**Student:** In a uniform electric field the potential energy is unbounded, so even a weak field can pay for an electron–positron pair. Why should there be a critical field?

**Lecturer:** The field pays over a distance, and the electron has to tunnel through that distance. We shall calculate the probability, and the critical field will be the scale in its exponent.

Here are the premises. We use SI units. The electron has mass $m$ and charge $-e$, with $e>0$. The field is prescribed, static and uniform in all space, has magnitude $E$ and points along $-z$, so the potential energy is $-Fz$ with $F=eE$. The electrons interact neither with each other nor with radiation, and each obeys the Dirac equation with

$$H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2-Fz. \tag{1}$$

The four matrices $\alpha_x,\alpha_y,\alpha_z,\beta$ are Hermitian and traceless, anticommute with one another and square to one. Initially the lower band, of negative kinetic energy, is filled and the upper band is empty. An electron lifted into the upper band, together with the hole it leaves, is a pair.

**Student:** That is a four-component problem in three dimensions. How do you get a one-dimensional barrier out of it?

**Lecturer:** $H$ does not contain $x$ or $y$, so the transverse momentum $\mathbf p_\perp$ is conserved and can be treated as a number. Collect the terms without $p_z$ or $z$ into

$$K=c\,(\alpha_xp_x+\alpha_yp_y)+\beta mc^2 .$$

The cross terms in $K^2$ cancel by anticommutation, and $K$ anticommutes with $\alpha_z$:

$$K^2=\varepsilon_\perp^2,\qquad K\alpha_z=-\alpha_zK,\qquad \varepsilon_\perp\equiv m_\perp c^2=\sqrt{m^2c^4+c^2p_\perp^2}.$$

Take two orthonormal spinors $\chi_1,\chi_2$ with $\alpha_z\chi_j=\chi_j$, and define $\eta_j=K\chi_j/\varepsilon_\perp$. The two relations show that the $\eta_j$ are orthonormal, that $\alpha_z\eta_j=-\eta_j$ and that $K\eta_j=\varepsilon_\perp\chi_j$. On each pair $(\chi_j,\eta_j)$ the Hamiltonian is therefore

$$H_2=cp_z\sigma_z+\varepsilon_\perp\sigma_x-Fz, \tag{2}$$

where $\sigma_x,\sigma_z$ are Pauli matrices. We have two identical one-dimensional problems, one for each spin state, with the transverse mass $m_\perp$ in place of $m$.

**Student:** I still see no barrier. The potential is a straight slope.

**Lecturer:** Look for a stationary state of energy $W$ in the WKB form, a slowly varying spinor times $\exp\left(i\int k\,dz\right)$. To leading order $p_z$ becomes $\hbar k$, and the spinor must be an eigenvector of $\hbar ck\,\sigma_z+\varepsilon_\perp\sigma_x$ with eigenvalue $W+Fz$. Squaring this matrix gives

$$(\hbar ck)^2=(W+Fz)^2-\varepsilon_\perp^2. \tag{3}$$

Where $W+Fz<-\varepsilon_\perp$, the wave propagates in the lower band. Where $W+Fz>\varepsilon_\perp$, it propagates in the upper band. Between the turning points $z_\pm=(-W\pm\varepsilon_\perp)/F$ the wave number is imaginary. The slope has tilted the gap, so a line of constant energy crosses it over the width

$$d=z_+-z_-=\frac{2m_\perp c^2}{eE}. \tag{4}$$

That is the barrier. The work $Fd$ done across it equals the gap $2\varepsilon_\perp$.

**Student:** Then I estimate the exponent as the largest decay constant times the width.

**Lecturer:** That gives the scaling, but the coefficient needs the integral. Write $k=i\kappa$ and $u=(W+Fz)/\varepsilon_\perp$, which runs from $-1$ to $1$ across the barrier. Then

$$\kappa=\frac{\varepsilon_\perp}{\hbar c}\sqrt{1-u^2},\qquad dz=\frac{\varepsilon_\perp}{F}\,du .$$

The amplitude falls by $\exp\left(-\int\kappa\,dz\right)$, so the probability is $P=e^{-S}$ with

$$S=2\int_{z_-}^{z_+}\kappa\,dz=\frac{2\varepsilon_\perp^2}{\hbar cF}\int_{-1}^{1}\sqrt{1-u^2}\,du .$$

The last integral is the area of half a unit disc, $\pi/2$. Hence

$$S=\pi g^2,\qquad g^2\equiv\frac{\varepsilon_\perp^2}{\hbar cF},$$

and

$$P=\exp\left[-\frac{\pi\,(m^2c^4+c^2p_\perp^2)}{\hbar c\,eE}\right]. \tag{5}$$

In units with $\hbar=c=1$ this reads $\exp[-\pi(m^2+p_\perp^2)/(eE)]$. The energy $W$ has dropped out, because changing it shifts both turning points by the same distance.

**Student:** I don't trust that yet. WKB assumes $|d\kappa/dz|\ll\kappa^2$, and from your $\kappa$ I get

$$\frac{|d\kappa/dz|}{\kappa^2}=\frac{|u|}{g^2\,(1-u^2)^{3/2}} .$$

This needs large $g^2$, and it diverges at both turning points whatever $g$ is. You have also set the prefactor to one without an argument.

**Lecturer:** Both objections are answered by solving (2) without WKB. Put

$$\psi(z,t)=e^{iFtz/\hbar}\,\phi(t),$$

a state whose momentum grows as $p_z=Ft$. Any other initial momentum amounts to a shift of the origin of time. Acting on the exponential, $i\hbar\,\partial_t$ produces $-Fz$, which cancels the potential term and leaves

$$i\hbar\,\dot\phi=(cFt\,\sigma_z+\varepsilon_\perp\sigma_x)\,\phi .$$

Introduce the dimensionless time $s=t\sqrt{cF/\hbar}$ and call the two components of $\phi$ $a$ and $b$. With primes for $d/ds$,

$$ia'=sa+gb,\qquad ib'=ga-sb. \tag{6}$$

The instantaneous eigenvalues are $\pm\sqrt{s^2+g^2}$. For $s\to-\infty$ the component $a$ belongs to the lower band, and for $s\to+\infty$ it belongs to the upper band. We let the field act over this whole range. We then need the solution with $b\to0$ in the past, and the transition probability is

$$P=\frac{|a(+\infty)|^2}{|a(-\infty)|^2}.$$

**Student:** Why is that the same event as crossing the barrier?

**Lecturer:** Follow a wave packet. Its group velocity in the upper or lower band is $\pm c^2p_z/\sqrt{c^2p_z^2+\varepsilon_\perp^2}$. It starts in the lower band with $p_z<0$, so it moves towards $+z$ and approaches the barrier. If it is still in the lower band when $p_z$ has become positive, it moves towards $-z$ and has been reflected. If it has changed band, it continues towards $+z$ and has been transmitted.

Now differentiate the first equation of (6) and use both equations to remove $a'$ and $b'$. The terms in $b$ cancel:

$$a''+(s^2+g^2+i)\,a=0 .$$

The substitutions

$$w=\sqrt2\,e^{-3\pi i/4}s,\qquad \nu=-\frac{ig^2}{2}$$

give $w^2=2is^2$ and $d^2/ds^2=2i\,d^2/dw^2$. They turn the equation into Weber's equation,

$$\frac{d^2a}{dw^2}+\left(\nu+\frac12-\frac{w^2}{4}\right)a=0 .$$

Take its solution $a=D_\nu(w)$, the parabolic cylinder function. We use the standard expansion for large $|w|$,

$$D_\nu(w)\simeq w^\nu e^{-w^2/4},\qquad |\arg w|<\frac{3\pi}{4}. \tag{7}$$

On the ray $\arg w=-3\pi/4$ the expansion has a second term, proportional to $w^{-\nu-1}e^{w^2/4}$.

**Student:** You chose one solution out of two. Does it meet the initial condition? And you can't just drop that second term.

**Lecturer:** For $s<0$ we have $\arg w=\pi/4$, so (7) applies and $a$ is proportional to $|s|^{-ig^2/2}e^{-is^2/2}$. The first equation of (6) then gives

$$b=\frac{ia'-sa}{g}\simeq\frac{g}{2s}\,a ,$$

which vanishes as $s\to-\infty$, as required.

For $s>0$ we have $\arg w=-3\pi/4$, and the second term is present. Since $w^2$ is imaginary, both exponentials have modulus one. Since $\nu$ is imaginary too, the modulus of the second term falls as $1/s$ and vanishes in the limit.

What remains on either ray is $|w^\nu|=\exp\left(\tfrac12g^2\arg w\right)$. Therefore

$$|a(-\infty)|=e^{\pi g^2/8},\qquad |a(+\infty)|=e^{-3\pi g^2/8},$$

and

$$P=e^{-\pi g^2}. \tag{8}$$

This is (5), with prefactor one, for every $g>0$ under our premises. The incoming lower-band mode is occupied and the incoming upper-band mode is empty, so $P$ is also the mean number of pairs created in that mode.

**Student:** Fine. Where is the critical field?

**Lecturer:** Take the factor $m^2c^4$ out of the exponent in (5):

$$P=\exp\left[-\pi\,\frac{E_{\rm cr}}{E}\left(1+\frac{p_\perp^2}{m^2c^2}\right)\right],\qquad E_{\rm cr}=\frac{m^2c^3}{e\hbar}. \tag{9}$$

By convention the factor $\pi$ stays outside the definition. The constants give $E_{\rm cr}=$ 1.32 × 10¹⁸ V/m. This field does the work $mc^2$ over one reduced Compton wavelength, $\hbar/(mc)=$ 3.86 × 10⁻¹³ m. By (4), the barrier at $p_\perp=0$ is then two such wavelengths wide.

**Student:** But nothing switches on there.

**Lecturer:** Correct, it is a scale and not a threshold. $P$ is positive for every $E>0$, and at $E=E_{\rm cr}$ and $p_\perp=0$ it equals $e^{-\pi}$. As $E\to0$ from above, $P$ and all its derivatives with respect to $E$ tend to zero, so no finite order of an expansion in the field can produce it.

The corresponding magnetic scale is defined by

$$B_{\rm cr}=\frac{E_{\rm cr}}{c}=\frac{m^2c^2}{e\hbar}, \tag{10}$$

which is 4.41 × 10⁹ T. At this field the cyclotron energy $\hbar eB/m$ equals $mc^2$.

**Student:** So a magnetic field of that size makes pairs too?

**Lecturer:** Not under the Dirac equation we are using. For a static magnetic field with vector potential $\mathbf A$ and no electric field, $H=c\,\boldsymbol\alpha\cdot\boldsymbol\Pi+\beta mc^2$ with $\boldsymbol\Pi=\mathbf p+e\mathbf A$. Since $\beta$ anticommutes with $\boldsymbol\alpha\cdot\boldsymbol\Pi$,

$$H^2=c^2(\boldsymbol\alpha\cdot\boldsymbol\Pi)^2+m^2c^4\ \ge\ m^2c^4 .$$

The gap stays open at every $B$. Energy is conserved, and no filled state has the energy of an empty one, so no pairs form.

**Student:** How can any of this apply to a semiconductor, where the electrons are not relativistic?

**Lecturer:** The derivation used the form of the Hamiltonian, in which $c$ and $mc^2$ are just two constants. Define a two-band solid, with a gap energy $E_g$ and a velocity $v$, by

$$H=v\,\boldsymbol\alpha\cdot\mathbf p+\beta\,\frac{E_g}{2}-eEz .$$

Here $\mathbf p$ is the crystal momentum and $E$ is the uniform field inside the solid. We assume that this form holds at all momenta, that there is no scattering, and that the lower band is initially filled and the upper one empty. At zero field the bands are $\pm\sqrt{E_g^2/4+v^2p^2}$. This is (1) with $c\to v$ and $mc^2\to E_g/2$, so (5) becomes

$$P=\exp\left[-\frac{\pi E_g^2}{4\hbar v\,eE}-\frac{\pi v\,p_\perp^2}{\hbar\,eE}\right]. \tag{11}$$

The factor 4 appears because the rest energy corresponds to half the gap. At $p_\perp=0$,

$$P=e^{-\pi E_*/E},\qquad E_*=\frac{E_g^2}{4\hbar ve},\qquad d=\frac{E_g}{eE}. \tag{12}$$

Expanding the upper band to second order in $p$ gives the band-edge mass $m_*=E_g/(2v^2)$. Thus $E_*=m_*^2v^3/(e\hbar)$, which has the form of $E_{\rm cr}$.

**Student:** Suppose I model narrow-gap HgCdTe by Kane fermions. That model has a third, flat band, which you have left out.

**Lecturer:** Then put it in. For one spin block, with the momentum in the $xz$ plane and $\Delta=E_g/2\ge0$, we take the model to be

$$H_K=\begin{pmatrix}\Delta & v\left(p_z+\tfrac i2p_x\right) & \tfrac{\sqrt3}{2}vp_x\\ v\left(p_z-\tfrac i2p_x\right) & -\Delta & 0\\ \tfrac{\sqrt3}{2}vp_x & 0 & -\Delta\end{pmatrix}.$$

Its characteristic polynomial in the eigenvalue $\lambda$ is $(\lambda+\Delta)(\lambda^2-\Delta^2-v^2p^2)$. It therefore has our two bands and a flat one at $-\Delta$. The Kane-fermion point is $E_g=0$, where the two dispersing bands form a cone.

We now restrict ourselves to motion along the field, $p_x=0$. The third state then decouples, and the potential $-eEz$, being proportional to the unit matrix, does not couple it back. The remaining block is $vp_z\sigma_x+\Delta\sigma_z$. The unitary matrix $(\sigma_x+\sigma_z)/\sqrt2$ exchanges $\sigma_x$ and $\sigma_z$ and brings this block, with the potential added, to the form (2). So (12) holds for this channel of the three-band model.

**Student:** Then give me numbers.

**Lecturer:** Assume a gap $E_g=$ 20 meV and a velocity $v=$ 10⁶ m/s. These are round parameters of the model, so the results belong to the model and are not measured properties of HgCdTe. Apply an internal field $E=$ 1000 V/cm.

| Quantity | Formula | Value |
|---|---|---|
| Band-edge mass ratio | $m_*/m=E_g/(2mv^2)$ | 0.00176 |
| Critical field | $E_*=E_g^2/(4\hbar ve)$ | 1520 V/cm |
| Barrier width | $d=E_g/(eE)$ | 200 nm |
| Exponent | $S=\pi E_*/E$ | 4.77 |
| Probability at $p_\perp=0$ | $P=e^{-S}$ | 0.00846 |

The model's critical field is smaller than that of the vacuum by the factor $E_{\rm cr}/E_*=(m/m_*)^2(c/v)^3=$ 8.71 × 10¹².

Halving the gap at fixed $v$ and $E$ divides the exponent by four and raises the probability to 0.303. As the gap closes towards the Kane-fermion point, the barrier width vanishes as $E_g$, the critical field vanishes as $E_g^2$, and the transmission along the field tends to one.

The field $E$ is varied in the plot, which shows the probability (12) at $p_\perp=0$ and $v=$ 10⁶ m/s for gaps of 20, 10 and 5 meV. Each curve rises smoothly towards one and passes through $e^{-\pi}=$ 0.043 at its own critical field, marked for the largest gap at $E_*=$ 1520 V/cm. Halving the gap leaves the shape on the logarithmic axis unchanged and moves the curve to fields four times smaller.

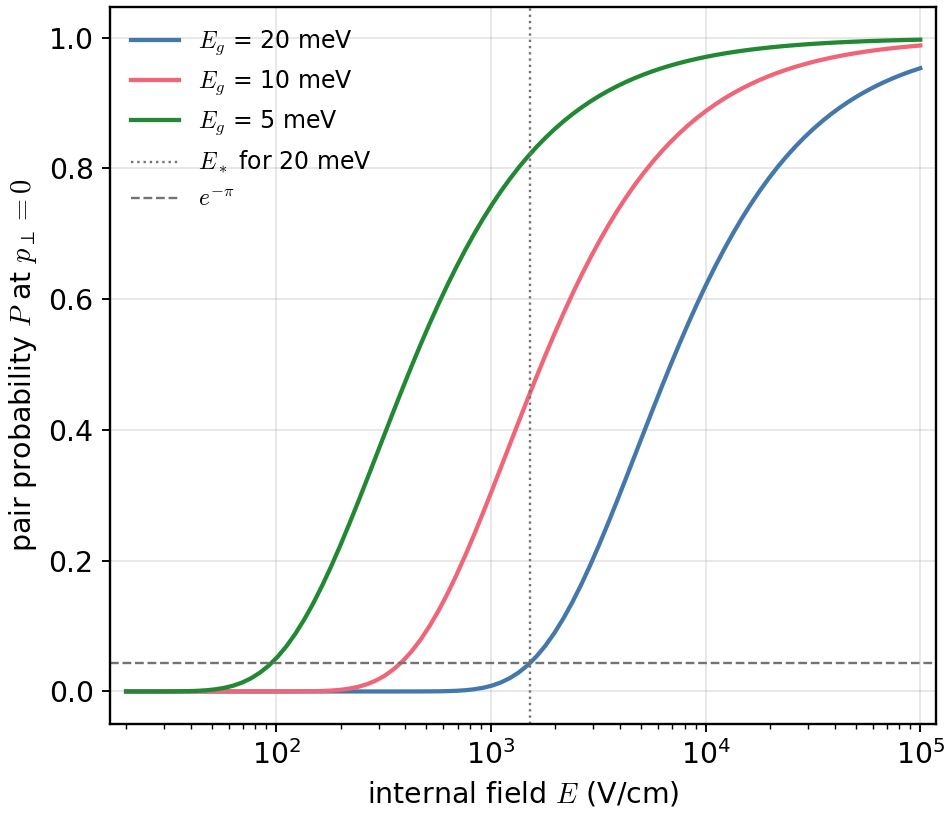

